The authors lower the measured electron temperature of their pair of coupled silicon islands until the triple-point separation stops changing, then take it as the coupling energy $E_m$ to within 5 %. The figure does not support that last step.

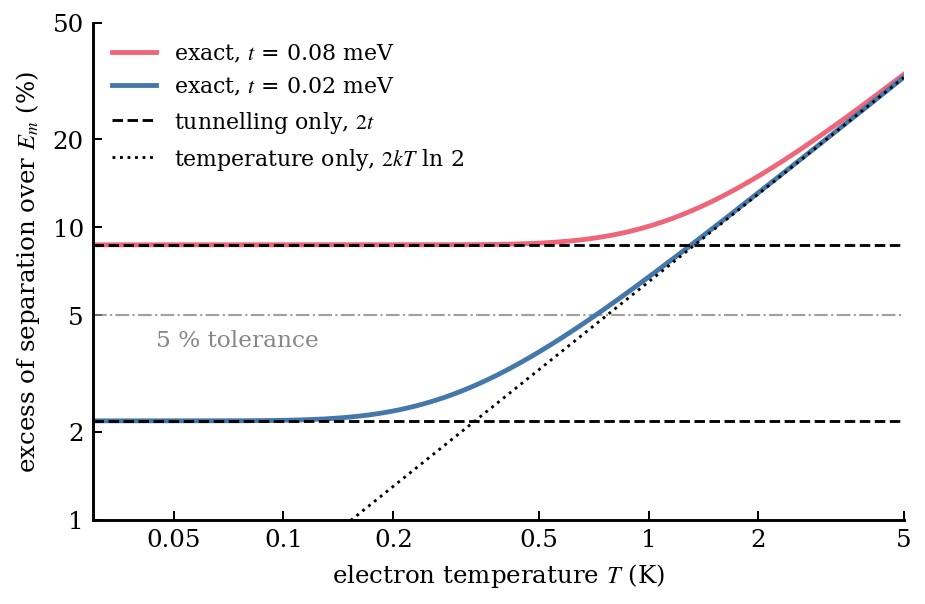

Both solid curves flatten on cooling, but only one does so below the grey tolerance line. A plateau against electron temperature shows that thermal rounding has gone; the excess $2t$ from inter-island tunnelling remains. The missing quantity is $t$, measured independently, for instance from the width of the inter-island charge transition at $kT \ll t$.

With $t$ known, the authors can subtract $2t$ from the plateau value. If they would rather use the separation uncorrected, the figure becomes a guide to settings. For $t = 0.02$ meV, the warmest acceptable electron temperature is where the blue curve meets the grey line. For $t = 0.08$ meV, no cooling will suffice, and the barrier must be raised. Since the plateau height is proportional to $t$, the red one, at about 8.7 %, comes down to tolerance at

$$t \approx 0.08 \times \frac{5}{8.7} \approx 0.046\ \text{meV}.$$

I would aim lower, to leave room for temperature.

The curves are calculated for one spinless level per island, with $E_m = 1.84$ meV. The authors should also state their level degeneracies and recalculate the curves with them.